\textbf{Lecturer.} We want the diameter that gives an array of vertical wires the most gated perimeter per unit of chip area. There are three geometric premises. First, the wires are identical circular cylinders of diameter $d>0$, with their axes on an unbounded square lattice of pitch $p$. Second, each wire is wrapped by a dielectric of thickness $t$ over a gate length $L$, measured along its axis, and gate metal fills the remaining space. Third, the metal between nearest neighbours has a thickness $m>0$ at its narrowest point, and neither $t$ nor $m$ depends on $d$.

\textbf{Student.} That leaves two things open. The perimeter could be measured on either face of the dielectric, and so could the spacing.

\textbf{Lecturer.} Both are measured at the semiconductor surface. Going from one wire to its nearest neighbour we cross a dielectric, the metal and a second dielectric, so the edge-to-edge spacing $s$ and the pitch are
\begin{equation}
s=2t+m,\qquad p=d+s .
\label{eq:pitch}
\end{equation}
By the third premise, $s$ stays fixed when we vary $d$.

\textbf{Student.} Why count perimeter at all? If the current were proportional to the cross-section, I would maximise the filled fraction $\pi d^2/[4(d+s)^2]$. That rises with $d$ throughout, because $d/(d+s)$ does, and there would be no optimum.

\textbf{Lecturer.} Correct, so turning perimeter into current takes a further premise. Let the on-current flow in a sheet at the wire surface, with a current $j$ per unit length of circumference that is independent of $d$ at given bias and gate length. One wire then carries $\pi d\,j$. If $P$ is the gated perimeter per unit area, the array carries $jP$ per unit area, and the largest $P$ gives the largest current. The results for $P$ itself rest on the three geometric premises alone.

\subsection*{The maximum}

\textbf{Student.} A square cell with its corners on four neighbouring axes touches four wires, but each of those is shared among four cells.

\textbf{Lecturer.} So the cell contains four quarter circles, of total length $\pi d$, in an area $p^2$. Therefore
\begin{equation}
P(d)=\frac{\pi d}{(d+s)^2},
\label{eq:P}
\end{equation}
which has the dimension of an inverse length. As $d\to0$ the number of wires per area tends to $1/s^2$ while each circumference vanishes, so $P\to0$. For large $d$ we have $P<\pi/d$, so again $P\to0$. To find the peak between these ends, use the product rule at fixed $s$:
\begin{equation}
\frac{\mathrm{d}P}{\mathrm{d}d}
=\frac{\pi}{(d+s)^2}-\frac{2\pi d}{(d+s)^3}
=\frac{\pi\,(s-d)}{(d+s)^3}.
\label{eq:dP}
\end{equation}

\textbf{Student.} That vanishes at $d=s$, but a vanishing derivative does not prove a global maximum.

\textbf{Lecturer.} Its sign does. The denominator is positive, so $P$ rises strictly for $d<s$ and falls strictly for $d>s$. Substituting $d=s$ in \eqref{eq:P} gives $\pi s/(2s)^2$, and so
\begin{equation}
P_{\max}=\frac{\pi}{4s}\qquad\text{at}\qquad d=s .
\label{eq:max}
\end{equation}
You can confirm it without calculus. Since $(d+s)^2-4ds=(s-d)^2$,
\begin{equation}
\frac{\pi}{4s}-P(d)=\frac{\pi\,(s-d)^2}{4s\,(d+s)^2}\ge0 ,
\label{eq:square}
\end{equation}
with equality at $d=s$ and nowhere else.

\textbf{Student.} I accept the algebra, but I do not see what is being balanced at that diameter.

\textbf{Lecturer.} Two relative changes. To first order, an increment $\delta d$ lengthens each circumference by the fraction $\delta d/d$ and enlarges each cell by the fraction $2\,\delta d/(d+s)$. The factor 2 appears because the cell grows in both directions of the plane. The two fractions are equal when the pitch is twice the diameter, and that is $d=s$.

\subsection*{What is held fixed}

\textbf{Student.} Suppose I fix the pitch instead. Then $P=\pi d/p^2$ is linear in $d$, and your peak disappears.

\textbf{Lecturer.} Along that path the gap $p-d$ shrinks as the wire grows, and you have to stop when it reaches the $s$ that the gate stack needs. Allow every pair $d$, $p$ that leaves at least this gap, that is $p\ge d+s$. Then
\begin{equation}
\frac{\pi d}{p^2}\le\frac{\pi d}{(d+s)^2}\le\frac{\pi}{4s}.
\label{eq:bound}
\end{equation}
The first inequality becomes an equality for $p=d+s$, and the second for $d=s$. No square array with a gap of at least $s$ exceeds \eqref{eq:max}.

\textbf{Student.} At the peak, then, an error in the diameter does not change $P$ to first order?

\textbf{Lecturer.} That holds for a change of design, in which the pitch follows the diameter. If the axes are already placed and all wires come out thicker by $\delta d$, your fixed-pitch formula applies and $\delta P/P=\delta d/d$. Choosing $d=s$ does not remove that sensitivity.

\textbf{Student.} And the square lattice? I could pack the same wires on a triangular one.

\textbf{Lecturer.} With nearest-neighbour distance $d+s$, its cell is a rhombus of area $(\sqrt3/2)(d+s)^2$ holding one wire. This multiplies \eqref{eq:P} by $2/\sqrt3$, a factor independent of $d$. The peak stays at $d=s$ and its height becomes $\pi/(2\sqrt3\,s)$. From here on we keep the square lattice.

\subsection*{The cost of missing the peak}

\textbf{Student.} The position of the peak does not tell me how much I lose with a thinner wire.

\textbf{Lecturer.} Put $x=d/s$ and divide \eqref{eq:P} by \eqref{eq:max}:
\begin{equation}
\frac{P}{P_{\max}}=\frac{4x}{(1+x)^2}
=1-\left(\frac{1-x}{1+x}\right)^2 .
\label{eq:ratio}
\end{equation}
Replacing $x$ by $1/x$ leaves this unchanged, so the diameters $d$ and $s^2/d$ give the same perimeter density. To keep at least a fraction $f$ of the maximum, with $0<f<1$, you need $|1-x|\le q\,(1+x)$, where $q=\sqrt{1-f}$. Solving separately for $x<1$ and for $x>1$ gives
\begin{equation}
\frac{1-q}{1+q}\le\frac{d}{s}\le\frac{1+q}{1-q}.
\label{eq:window}
\end{equation}
For $f=8/9$ we have $q=1/3$, so every diameter from $s/2$ to $2s$ keeps at least $8/9$ of the maximum.

\subsection*{A curved dielectric}

\textbf{Student.} I still distrust the constant $j$. If the current follows the induced charge, I should maximise capacitance, and the capacitance of a curved dielectric need not be proportional to the circumference.

\textbf{Lecturer.} That is a different premise, so let us derive its optimum. Use SI units, call the relative permittivity of the dielectric $\varepsilon_{\mathrm{ox}}$, and treat the wire surface and the metal as coaxial equipotentials without end effects. By Gauss's law, a charge $Q$ per unit length produces the field $Q/(2\pi\varepsilon_0\varepsilon_{\mathrm{ox}}r)$ at a distance $r$ from the axis. Integrating from $r=d/2$ to $r=d/2+t$ gives the voltage $Q\ln(1+u)/(2\pi\varepsilon_0\varepsilon_{\mathrm{ox}})$, where $u=2t/d$. The capacitance per unit gate length and per unit chip area is then
\begin{equation}
C_A=\frac{2\pi\varepsilon_0\varepsilon_{\mathrm{ox}}}{(d+s)^2\ln(1+u)}
=\frac{\varepsilon_0\varepsilon_{\mathrm{ox}}}{t}\,
\frac{u}{\ln(1+u)}\,P .
\label{eq:CA}
\end{equation}

\textbf{Student.} The factor $u/\ln(1+u)$ depends on $d$, so the peak has to move.

\textbf{Lecturer.} It does, and we can find the direction. We need the inequality
\begin{equation}
\ln(1+u)=\int_0^u\frac{\mathrm{d}v}{1+v}>\frac{u}{1+u}\qquad(u>0),
\label{eq:log}
\end{equation}
which holds because the integrand exceeds its end value $1/(1+u)$ inside the interval. With $\mathrm{d}u/\mathrm{d}d=-u/d$ and $\sigma=s/(2t)$, so that $s/d=\sigma u$, the logarithmic derivative of \eqref{eq:CA} is
\begin{equation}
\frac{\mathrm{d}\ln C_A}{\mathrm{d}d}=\frac{G(u)-2}{d+s},\qquad
G(u)=\frac{u}{\ln(1+u)}\;\frac{1+\sigma u}{1+u}.
\label{eq:G}
\end{equation}
The first factor of $G$ increases with $u$, since its derivative has the sign of $\ln(1+u)-u/(1+u)$. The second increases because $\sigma>1$ by \eqref{eq:pitch}. Thus $G$ rises strictly from 1 to infinity, and $C_A$ has a single maximum, at the diameter $d_C$ where $G=2$. At $d=s$ we have $\sigma u=1$ and $G=2u/[(1+u)\ln(1+u)]$, which is less than 2 by \eqref{eq:log}. The root therefore lies at larger $u$, which means $d_C<s$.

\textbf{Student.} Then the two criteria disagree.

\textbf{Lecturer.} At finite $t$, yes. As $t\to0$ at fixed $d$ and $s$, however, $G$ tends to $1+s/d$, which crosses 2 at $d=s$. The perimeter optimum is the thin-dielectric limit of the capacitance optimum.

\subsection*{Electrostatic control}

\textbf{Student.} Neither criterion asks whether the gate can turn the wire off. With the drain at one end of it, why should I be free to choose $d=s$?

\textbf{Lecturer.} You may not be, and to decide we need a model of the off state. Let the wire be undoped and free of mobile charge, with relative permittivity $\varepsilon_s$, and let the dielectric and its interfaces be uncharged. The coordinate $z$ runs along the axis from the source end at $z=0$ to the drain end at $z=L$. The metal is an equipotential, and we measure the electrostatic potential $\psi(r,z)$ from it. Since $m>0$, metal surrounds each wire, and we treat one wire at a time.

I add two modelling premises. In the wire, of radius $a=d/2$, the potential is parabolic in $r$, with Laplace's equation imposed on the axis. In the dielectric the axial derivatives are dropped from Laplace's equation, which makes the potential logarithmic in $r$. Thus
\begin{equation}
\psi(r,z)=
\begin{cases}
\psi_0(z)+b(z)\,r^2, & 0\le r\le a,\\[4pt]
\psi_a(z)\,\dfrac{\ln[(a+t)/r]}{\ln(1+u)}, & a\le r\le a+t,
\end{cases}
\label{eq:ansatz}
\end{equation}
where continuity at $r=a$ requires $\psi_a=\psi_0+ba^2$, and $t/a=u$ as before.

\textbf{Student.} The Laplacian of your parabola is $\psi_0''+4b+b''r^2$, with primes for derivatives in $z$. Setting it to zero on the axis leaves the last term standing everywhere else.

\textbf{Lecturer.} That is why I list it as a premise, and the length we are about to obtain belongs to this model. On the axis,
\begin{equation}
\psi_0''+4b=0 .
\label{eq:axis}
\end{equation}
To eliminate $b$, use the continuity of the normal electric displacement at the uncharged interface $r=a$:
\begin{equation}
2\varepsilon_s\,b\,a=-\frac{\varepsilon_{\mathrm{ox}}\,\psi_a}{a\ln(1+u)} .
\label{eq:match}
\end{equation}
With $\kappa=\varepsilon_s/\varepsilon_{\mathrm{ox}}$ this reads $\psi_a=-2\kappa ba^2\ln(1+u)$. Subtracting $ba^2$ gives $\psi_0=-ba^2[1+2\kappa\ln(1+u)]$. Solve for $b$, insert it in \eqref{eq:axis}, and put $a=d/2$:
\begin{equation}
\psi_0''=\frac{\psi_0}{\lambda^2},\qquad
\lambda^2=\frac{d^2}{16}\left[1+2\kappa\ln\!\left(1+\frac{2t}{d}\right)\right].
\label{eq:lambda}
\end{equation}

\textbf{Student.} A decay length is not yet a criterion. What number tells me that the gate is in control?

\textbf{Lecturer.} Prescribe the axial potentials $\psi_S$ at the source end and $\psi_D$ at the drain end. The solution of \eqref{eq:lambda} with these end values is
\begin{equation}
\psi_0(z)=\frac{\psi_S\sinh[(L-z)/\lambda]+\psi_D\sinh(z/\lambda)}{\sinh(L/\lambda)} .
\label{eq:profile}
\end{equation}
Define the drain coupling $\eta$ as the change of the potential at the centre of the channel per unit change of $\psi_D$, at fixed $\psi_S$. Using $\sinh 2y=2\sinh y\cosh y$,
\begin{equation}
\eta=\frac{\sinh[L/(2\lambda)]}{\sinh(L/\lambda)}
=\frac{1}{2\cosh[L/(2\lambda)]} .
\label{eq:eta}
\end{equation}
It rises strictly from 0 to $1/2$ as $\lambda$ grows. Our criterion is $\eta\le\eta_*$, for a chosen limit $\eta_*$ between 0 and $1/2$. Inverting \eqref{eq:eta} turns it into
\begin{equation}
\lambda\le\lambda_*=\frac{L}{2\,\mathrm{arcosh}[1/(2\eta_*)]} .
\label{eq:limit}
\end{equation}

\textbf{Student.} You want to read that as an upper limit on $d$. But the logarithm in \eqref{eq:lambda} falls as $d$ grows, so it is not obvious that $\lambda$ rises.

\textbf{Lecturer.} Differentiate:
\begin{equation}
\frac{\mathrm{d}\lambda^2}{\mathrm{d}d}
=\frac{d}{8}\left\{1+\kappa\left[2\ln(1+u)-\frac{u}{1+u}\right]\right\}.
\label{eq:mono}
\end{equation}
The square bracket is positive by \eqref{eq:log}, so $\lambda$ rises strictly. It tends to zero as $d\to0$, because $d^2\ln(1+2t/d)$ does, and it grows without bound because $\lambda>d/4$. There is therefore one diameter $d_*$ with $\lambda(d_*)=\lambda_*$, and the criterion is equivalent to $d\le d_*$.

\textbf{Student.} Then there are two cases. If $d_*\ge s$, the peak is allowed and I take it. If $d_*<s$, the whole allowed range lies on the rising side of \eqref{eq:dP}, and I take its upper end.

\textbf{Lecturer.} Yes. Under the geometric premises and this off-state model, the best diameter and its perimeter density are
\begin{equation}
d_{\mathrm{opt}}=\min(s,d_*),\qquad
P_{\mathrm{opt}}=\frac{\pi\,d_{\mathrm{opt}}}{(d_{\mathrm{opt}}+s)^2}.
\label{eq:opt}
\end{equation}
Moreover, any wire with $d>s$ has a thinner partner, of diameter $s^2/d$, with the same $P$ by \eqref{eq:ratio} and a smaller drain coupling by \eqref{eq:eta} and \eqref{eq:mono}. Since $C_A$ also has a single peak, the same two cases give $\min(d_C,d_*)$ for your capacitance criterion.

\subsection*{Numerical illustration}

\textbf{Student.} Take silicon wires of diameter 8~nm. How much perimeter do they give up, and what do they gain for it?

\textbf{Lecturer.} For the wire we adopt the bulk static dielectric constant of silicon, $\varepsilon_s=11.7$, a compiled value (Ioffe Institute). The other parameters are assumed: a dielectric with $t=2$~nm and $\varepsilon_{\mathrm{ox}}=10$, a metal thickness $m=12$~nm, a gate length $L=20$~nm and a coupling limit $\eta_*=0.03$. The results are those of this model array.

Equation \eqref{eq:pitch} gives $s=16$~nm, which is also the diameter at the peak. By \eqref{eq:max} the peak is 49.1~$\mu$m of gated perimeter per square micrometre. Equation \eqref{eq:limit} gives $\lambda_*=2.85$~nm, and solving \eqref{eq:lambda} for the diameter gives $d_*=8.22$~nm. Equations \eqref{eq:P}, \eqref{eq:lambda} and \eqref{eq:eta} then yield the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Chosen wire & Control limit & Perimeter peak\\
\hline
$d$ (nm) & 8.00 & 8.22 & 16.00\\
$P$ ($\mu\mathrm{m}^{-1}$) & 43.6 & 44.0 & 49.1\\
$P/P_{\max}$ & 0.889 & 0.897 & 1\\
$\lambda$ (nm) & 2.79 & 2.85 & 4.94\\
$\eta$ & 0.0278 & 0.0300 & 0.130\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} So the wire at the peak fails the criterion. To meet it at that diameter, \eqref{eq:limit} would make me lengthen the gate to 34.6~nm. Would my capacitance criterion choose a different wire?

\textbf{Lecturer.} Not here. The root of $G=2$ gives $d_C=12.4$~nm, which is below $s$ but above $d_*$, so both criteria select $d_*$. The 8~nm wire lies just below that limit and reaches 99.1\% of the largest allowed perimeter density. Its diameter is $s/2$, so it keeps $8/9$ of the unconstrained maximum $\pi/(4s)$. It gives up 11.1\% of that maximum, and in return its drain coupling is smaller than at the peak by a factor of 4.66.

The diameter $d$ varies in the plot at fixed $t=2$~nm and $s=16$~nm, with the perimeter density $P$ and the capacitance density $C_A$ each divided by its own maximum. Both peaks are broad, and that of $C_A$, at $d_C=12.4$~nm, lies to the left of that of $P$, at $d=s$. For $L=20$~nm and $\eta_*=0.03$, only diameters up to $d_*=8.22$~nm are allowed, and there both curves are still rising.

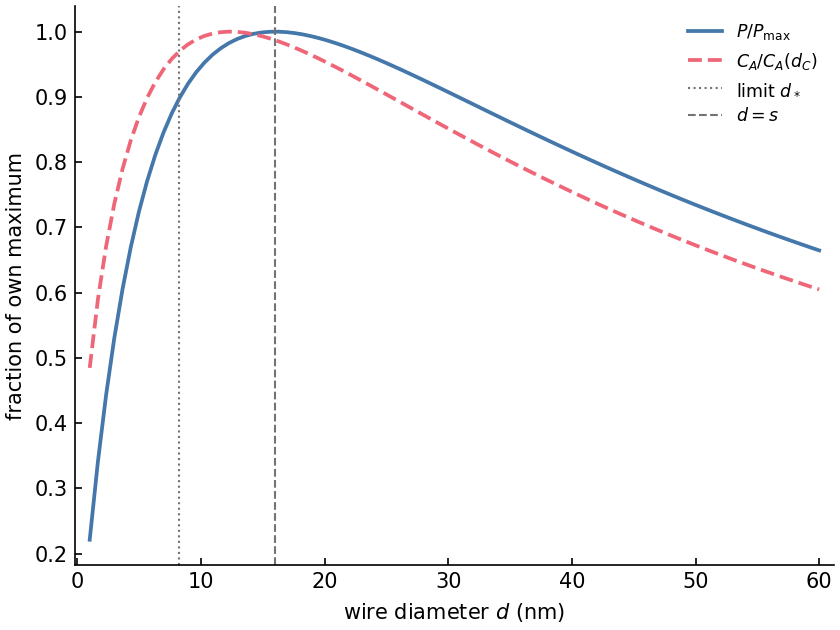

